## False precession from isotropic cubic stiffness and quadrature

### Premises and conventions

Two degenerate vibration modes of a disk have generalized displacements $x$ and $y$, equal modal masses $M$ and equal linear frequencies $\omega$. The radial displacement of the rim at azimuth $\theta$ is

$$u(\theta)=x\cos n\theta+y\sin n\theta ,\qquad n\ge 1 .$$

The pair $(x,y)$ is a point in the modal plane, and $r=\sqrt{x^2+y^2}$ is its distance from the origin. Angles in this plane are counted positive from the $x$ axis towards the $y$ axis. A rotation of the modal point by an angle $\psi$ turns the vibration pattern on the disk by $\psi/n$.

With the complex coordinate $z=x+iy$, the equation of motion is

$$\ddot z+\omega^2 z=-b|z|^2z-2i\kappa\Omega\,\dot z-2\Gamma\dot z . \tag{1}$$

Its terms on the right have the following meaning.

- The acceleration $-b|z|^2z$ is the isotropic cubic stiffness. It is restoring for $b>0$ and softening for $b<0$.
- The term in $\Omega$ is the Coriolis coupling for a constant rotation rate $\Omega$ of the disk, with coupling coefficient $\kappa>0$. Terms of order $\Omega^2$ are left out of the model.
- The term in $\Gamma\ge 0$ is isotropic linear damping.

The three ratios $|b|r^2/\omega^2$, $\kappa|\Omega|/\omega$ and $\Gamma/\omega$ are taken as small, of common order $\varepsilon$.

A gyroscope in whole-angle operation reads the rotation rate from the orientation $\psi$ of the orbit in the modal plane. The aim is to find the part of $\dot\psi$ that is present at $\Omega=0$. This part is the false precession.

### The ellipse in complex amplitudes

For $b=\Omega=\Gamma=0$ the solution of (1) is a sum of two counter-rotating circular motions,

$$z=a\,e^{i\omega t}+c\,e^{-i\omega t}, \tag{2}$$

with complex constants $a$ and $c$. Write $a=|a|e^{i\alpha}$ and $c=|c|e^{i\gamma}$, and define

$$\psi=\frac{\alpha+\gamma}{2},\qquad \chi=\frac{\alpha-\gamma}{2},\qquad \vartheta=\omega t+\chi .$$

Then $\alpha=\psi+\chi$ and $\gamma=\psi-\chi$, so (2) becomes

$$z=e^{i\psi}\left(|a|e^{i\vartheta}+|c|e^{-i\vartheta}\right)=e^{i\psi}\left(A\cos\vartheta+iq\sin\vartheta\right), \tag{3}$$

$$A=|a|+|c|,\qquad q=|a|-|c| . \tag{4}$$

This is an ellipse with semi-axes $A$ and $|q|$, whose major axis makes the angle $\psi$ with the $x$ axis. The quadrature amplitude $q$ carries a sign: for $q>0$ the orbit runs in the positive sense, and for $q<0$ in the negative sense. The orientation is defined for $0\le|q|<A$, since a circular orbit has no major axis.

### Equations for the amplitudes

When the right side of (1), called $F$, is present, $a$ and $c$ become functions of time. Two functions replace one, so one condition may be imposed on them:

$$\dot a\,e^{i\omega t}+\dot c\,e^{-i\omega t}=0 . \tag{5}$$

With it, the velocity keeps its unperturbed form,

$$\dot z=i\omega\left(a\,e^{i\omega t}-c\,e^{-i\omega t}\right). \tag{6}$$

Differentiating (6) and adding $\omega^2z$ gives

$$\ddot z+\omega^2z=i\omega\left(\dot a\,e^{i\omega t}-\dot c\,e^{-i\omega t}\right)=F .$$

Condition (5) turns the bracket into $2\dot a\,e^{i\omega t}$, or equally into $-2\dot c\,e^{-i\omega t}$. Therefore

$$\dot a=\frac{F e^{-i\omega t}}{2i\omega},\qquad \dot c=-\frac{F e^{i\omega t}}{2i\omega}. \tag{7}$$

These equations are equivalent to (1); no approximation has entered yet.

### Averaging

The right sides in (7) are of order $\varepsilon\omega$ times the amplitudes and, at fixed $a$ and $c$, periodic in $t$. The first-order averaging theorem permits their replacement by their means over one period. The solutions of the averaged equations then differ from those of (7) by a relative order $\varepsilon$ over times of order $1/(\varepsilon\omega)$.

For the cubic term, start from

$$|z|^2=|a|^2+|c|^2+a\bar c\,e^{2i\omega t}+\bar a c\,e^{-2i\omega t}.$$

Multiplication by (2) produces four harmonics:

$$\begin{aligned}|z|^2z={}&a\left(|a|^2+2|c|^2\right)e^{i\omega t}+c\left(2|a|^2+|c|^2\right)e^{-i\omega t}\\&+a^2\bar c\,e^{3i\omega t}+\bar a c^2e^{-3i\omega t}.\end{aligned} \tag{8}$$

The factor 2 in the first bracket arises because $|c|^2a$ appears twice: once from the constant part of $|z|^2$ times $a\,e^{i\omega t}$, and once from $a\bar c\,e^{2i\omega t}$ times $c\,e^{-i\omega t}$. The second bracket follows in the same way.

In the equation for $\dot a$, expression (8) is multiplied by $e^{-i\omega t}$, and the first term alone has a nonzero mean. In the equation for $\dot c$ the multiplier is $e^{i\omega t}$, and the second term alone survives. The velocity terms follow from (6) by the same selection. The result is

$$\dot a=\left[-\Gamma-i\kappa\Omega+\frac{ib}{2\omega}\left(|a|^2+2|c|^2\right)\right]a , \tag{9}$$

$$\dot c=\left[-\Gamma-i\kappa\Omega-\frac{ib}{2\omega}\left(2|a|^2+|c|^2\right)\right]c . \tag{10}$$

The cubic terms have opposite signs because the two circular components turn in opposite senses. The Coriolis terms have equal signs, which means a common rotation of both components.

### The precession rate

For $\dot a=(\lambda+i\mu)a$ with real $\lambda,\mu$, the modulus obeys $d|a|/dt=\lambda|a|$ and the phase obeys $\dot\alpha=\mu$. Equations (9) and (10) thus give

$$\dot\alpha=-\kappa\Omega+\frac{b}{2\omega}\left(|a|^2+2|c|^2\right),\qquad
\dot\gamma=-\kappa\Omega-\frac{b}{2\omega}\left(2|a|^2+|c|^2\right).$$

Half their sum is the precession rate:

$$\dot\psi=-\kappa\Omega+\frac{b}{4\omega}\left(|c|^2-|a|^2\right).$$

By (4), $|a|^2-|c|^2=(|a|+|c|)(|a|-|c|)=Aq$. Hence

$$\boxed{\;\dot\psi=-\kappa\Omega-\frac{bAq}{4\omega}\;} \tag{11}$$

At $\Omega=0$ the orbit precesses at the rate $|b|A|q|/(4\omega)$. For $b>0$ the precession is opposite to the orbital sense, and for $b<0$ it follows the orbital sense. A straight-line oscillation, $q=0$, has no false precession.

Half the difference of the phase rates is the shift of the oscillation frequency. With $|a|^2+|c|^2=(A^2+q^2)/2$ it becomes

$$\delta\omega=\dot\chi=\frac{3b}{4\omega}\left(|a|^2+|c|^2\right)=\frac{3b\left(A^2+q^2\right)}{8\omega}. \tag{12}$$

Dividing the false part of (11) by (12) eliminates the stiffness coefficient:

$$\dot\psi_{\mathrm{false}}=-\frac{2}{3}\,\frac{Aq}{A^2+q^2}\,\delta\omega . \tag{13}$$

Within the model, the amplitude-dependent frequency shift, the two semi-axes and the orbital sense therefore determine the false precession.

### What the gyroscope reads

If the readout assigns the rate $\Omega_{\mathrm{read}}=-\dot\psi/\kappa$ to an observed precession, (11) gives

$$\Omega_{\mathrm{read}}=\Omega+\frac{bAq}{4\omega\kappa}. \tag{14}$$

The second term is the false rate. It reverses sign with the quadrature amplitude.

The Coriolis part can be checked without averaging. For $b=\Gamma=0$, the trial solution $z=e^{i\lambda t}$ in (1) requires $\lambda^2+2\kappa\Omega\lambda-\omega^2=0$, so

$$\lambda=-\kappa\Omega\pm\sqrt{\omega^2+\kappa^2\Omega^2}.$$

Both circular motions share the factor $e^{-i\kappa\Omega t}$. The orbit is an ellipse that rotates at $-\kappa\Omega$, in agreement with (11).

Damping multiplies both $|a|$ and $|c|$ by $e^{-\Gamma t}$, and by (4) it does the same to $A$ and $q$. During a free decay from $A_0,q_0$ at $\Omega=0$, the averaged equations give the total false angle

$$\Delta\psi=-\frac{bA_0q_0}{4\omega}\int_0^\infty e^{-2\Gamma t}\,dt=-\frac{bA_0q_0}{8\omega\Gamma}=-\frac{bA_0q_0}{4\omega^2}\,Q,\qquad Q=\frac{\omega}{2\Gamma}. \tag{15}$$

### A second derivation from the conservation laws

The sign and the factor in (11) also follow from the apsidal angle of the orbit. Set $\Omega=\Gamma=0$. The force is then central and conservative, so the energy $E$ and the angular momentum $L$, both per unit modal mass, are constant:

$$E=\frac{\dot r^2}{2}+\frac{L^2}{2r^2}+\frac{\omega^2r^2}{2}+\frac{br^4}{4}.$$

Let $v=r^2$, so that $\dot v=2r\dot r$. Multiplying the energy equation by $2v$ gives

$$\frac{\dot v^2}{4}=2Ev-L^2-\omega^2v^2-\frac{b v^3}{2}. \tag{16}$$

Take $q>0$, and let $q$ and $A$ now denote the smallest and largest distances from the origin. The right side of (16) vanishes at $v=q^2$ and $v=A^2$. Matching the coefficients of $v^3$ and $v^2$ fixes the remaining factor:

$$\frac{\dot v^2}{4}=(v-q^2)(A^2-v)\,G(v),\qquad G(v)=\omega^2+\frac b2\left(v+q^2+A^2\right). \tag{17}$$

The constant term of (17) gives $L^2=A^2q^2\left(\omega^2+bm\right)$, where $m=(A^2+q^2)/2$.

Put $d=(A^2-q^2)/2$ and $v=m-d\cos s$. As $s$ runs from $0$ to $\pi$, the point moves from the smallest to the largest distance. Since $(v-q^2)(A^2-v)=d^2\sin^2s$ and $\dot v=d\sin s\,\dot s$, equation (17) reduces to $\dot s=2\sqrt{G}$. The polar angle advances at the rate $L/v$. The elapsed time and the angle are therefore

$$T=\int_0^\pi\frac{ds}{2\sqrt{G}},\qquad \Phi=\int_0^\pi\frac{L\,ds}{2v\sqrt{G}}. \tag{18}$$

To first order in $b$,

$$\frac1{\sqrt G}=\frac1\omega\left(1-\frac{b(v+2m)}{4\omega^2}\right),\qquad L=Aq\,\omega\left(1+\frac{bm}{2\omega^2}\right).$$

In the product $L/\sqrt G$ the two terms proportional to $bm$ cancel, which leaves

$$\Phi=\frac{Aq}{2}\int_0^\pi\left(\frac1v-\frac{b}{4\omega^2}\right)ds .$$

The standard integral $\int_0^\pi ds/(m-d\cos s)=\pi/\sqrt{m^2-d^2}$ applies because $m>d\ge0$, and $m^2-d^2=A^2q^2$. Thus

$$\Phi=\frac{\pi}{2}-\frac{\pi bAq}{8\omega^2}. \tag{19}$$

For a fixed ellipse the angle between minor and major axis is $\pi/2$. The excess $\Phi-\pi/2$ is the rotation of the axes during $T$, and to lowest order $T=\pi/(2\omega)$. The quotient is $-bAq/(4\omega)$, as in (11).

### Cubic stiffness of a surrounding gap

Let a continuous ring electrode surround a conducting disk of radius $R$ and thickness $h$. The rest gap is $g\ll R$, and a constant voltage $V$ acts across it. The local gap is $g-u(\theta)$, and each rim element is treated as a parallel-plate capacitor without fringe field. The elastic force is taken as linear and isotropic in the modal plane, with frequency $\omega_m$.

At constant voltage the effective potential energy is $-CV^2/2$:

$$U=-\frac{\varepsilon_0hRV^2}{2}\int_0^{2\pi}\frac{d\theta}{g-u(\theta)}.$$

Writing $u=r\cos(n\theta-\phi)$, with $\phi$ the polar angle of the modal point, makes the integral independent of $\phi$ and $n$. For $r<g$,

$$U=-\frac{\pi\varepsilon_0hRV^2}{\sqrt{g^2-r^2}}. \tag{20}$$

The continuous electrode therefore preserves isotropy at every order in $r/g$. The radial acceleration $-(1/M)\,dU/dr$ is

$$\omega_e^2\,r\left(1-\frac{r^2}{g^2}\right)^{-3/2}=\omega_e^2r\left(1+\frac{3r^2}{2g^2}+\frac{15r^4}{8g^4}+\dots\right),\qquad \omega_e^2=\frac{\pi\varepsilon_0hRV^2}{Mg^3}. \tag{21}$$

It points outward. Its linear part lowers the frequency and its cubic part gives a negative $b$:

$$\omega^2=\omega_m^2-\omega_e^2,\qquad b=-\frac{3\omega_e^2}{2g^2}. \tag{22}$$

Here $\omega_e<\omega_m$ is required for a stable rest position. Inserting (22) into (11) at $\Omega=0$ yields

$$\dot\psi_{\mathrm{false}}=\frac{3}{8}\,\frac{\omega_e^2}{\omega}\,\frac{Aq}{g^2}. \tag{23}$$

The precession has the sign of $q$, so it follows the orbital sense.

### The gap force without truncation

The averaging step also works for a general isotropic acceleration $-f(r^2)z$ with $|f|\ll\omega^2$ along the orbit. From (3) and (7),

$$\frac{\dot a}{a}=\frac{i f}{2\omega|a|}(A\cos\vartheta+iq\sin\vartheta)e^{-i\vartheta},\qquad
\frac{\dot c}{c}=-\frac{i f}{2\omega|c|}(A\cos\vartheta+iq\sin\vartheta)e^{i\vartheta}.$$

Since $r^2=A^2\cos^2\vartheta+q^2\sin^2\vartheta$ is even in $\vartheta$, the mean of $f\sin\vartheta\cos\vartheta$ vanishes. Denote means over $\vartheta$ by angle brackets, and put $X=\langle f\cos^2\vartheta\rangle$ and $Y=\langle f\sin^2\vartheta\rangle$. With $|a|=(A+q)/2$ and $|c|=(A-q)/2$,

$$\dot\psi=\frac{1}{2\omega}\left[\frac{AX+qY}{A+q}-\frac{AX-qY}{A-q}\right]=-\frac{Aq}{\omega(A^2-q^2)}\langle f\cos2\vartheta\rangle . \tag{24}$$

For $f=br^2$ the mean is $b(A^2-q^2)/4$, and (11) returns. A constant part of $f$ contributes nothing, so the whole outward acceleration (21) may be inserted:

$$\dot\psi_{\mathrm{gap}}=\frac{\omega_e^2Aq}{\omega(A^2-q^2)}\left\langle\left(1-\frac{r^2}{g^2}\right)^{-3/2}\cos2\vartheta\right\rangle . \tag{25}$$

The term $15r^4/(8g^4)$ has the mean $15(A^4-q^4)/(32g^4)$ against $\cos2\vartheta$. It multiplies (23) by the factor $1+5(A^2+q^2)/(4g^2)$.

### Numerical illustration: a softened silicon disk

Consider a model silicon disk of radius 300 µm and thickness 40 µm, with a continuous gap of 200 nm biased at 20 V. The modal mass is assumed to be 10⁻⁸ kg, the elastic frequency $\omega_m/2\pi$ is assumed to be 5 MHz, and the coupling coefficient is assumed to be $\kappa=$ 0.8. The orbit has $A=$ 20 nm and $q=$ 0.01 nm, with $\Omega=0$.

Equations (21) and (22) give the following intermediate values.

| Quantity | Value |
|---|---|
| electrostatic softening $M\omega_e^2$ | 1.67 × 10⁴ N/m |
| ratio $\omega_e^2/\omega_m^2$ | 0.00169 |
| softened frequency $\omega/2\pi$ | 4.9958 MHz |
| cubic coefficient $b$ | −6.26 × 10²⁵ m⁻² s⁻² |
| ratio $\lvert b\rvert A^2/\omega^2$ | 2.54 × 10⁻⁵ |
| frequency shift $\delta\omega/2\pi$ from (12) | −47.6 Hz |

The false precession from (11) is

$\dot\psi_{\mathrm{false}}=$ 0.09969 rad/s, or 5.712 degrees per second in the modal plane.

It is positive, as is $q$: the softened orbit precesses in its own orbital sense. The complete gap force in (25) gives 5.784 degrees per second, which agrees with the cubic result to within two percent.

How far does the cubic result carry when the amplitude grows towards the gap width? The plot shows the false precession rate in the modal plane against $A$ for the same disk, gap and bias at $\Omega=0$, with $q$ raised to a fixed 1 nm. The cubic result is a straight line that falls increasingly below the rate from the complete gap force, and the next term of the expansion removes only part of the difference at large amplitude.

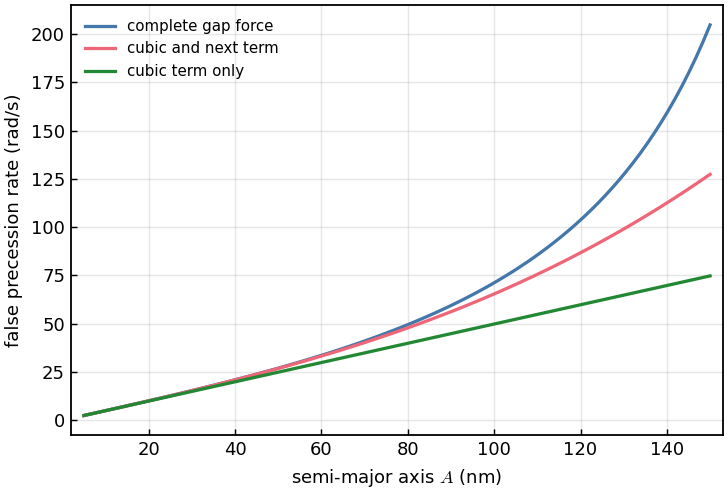

By (14), the stationary gyroscope reads a false rotation rate of −7.14 degrees per second. If the drive is switched off and the quality factor is assumed to be $Q=$ 10⁵, the total false angle (15) accumulated during the free decay is 0.0182 degrees in the modal plane. These values belong to the model disk with its assumed parameters.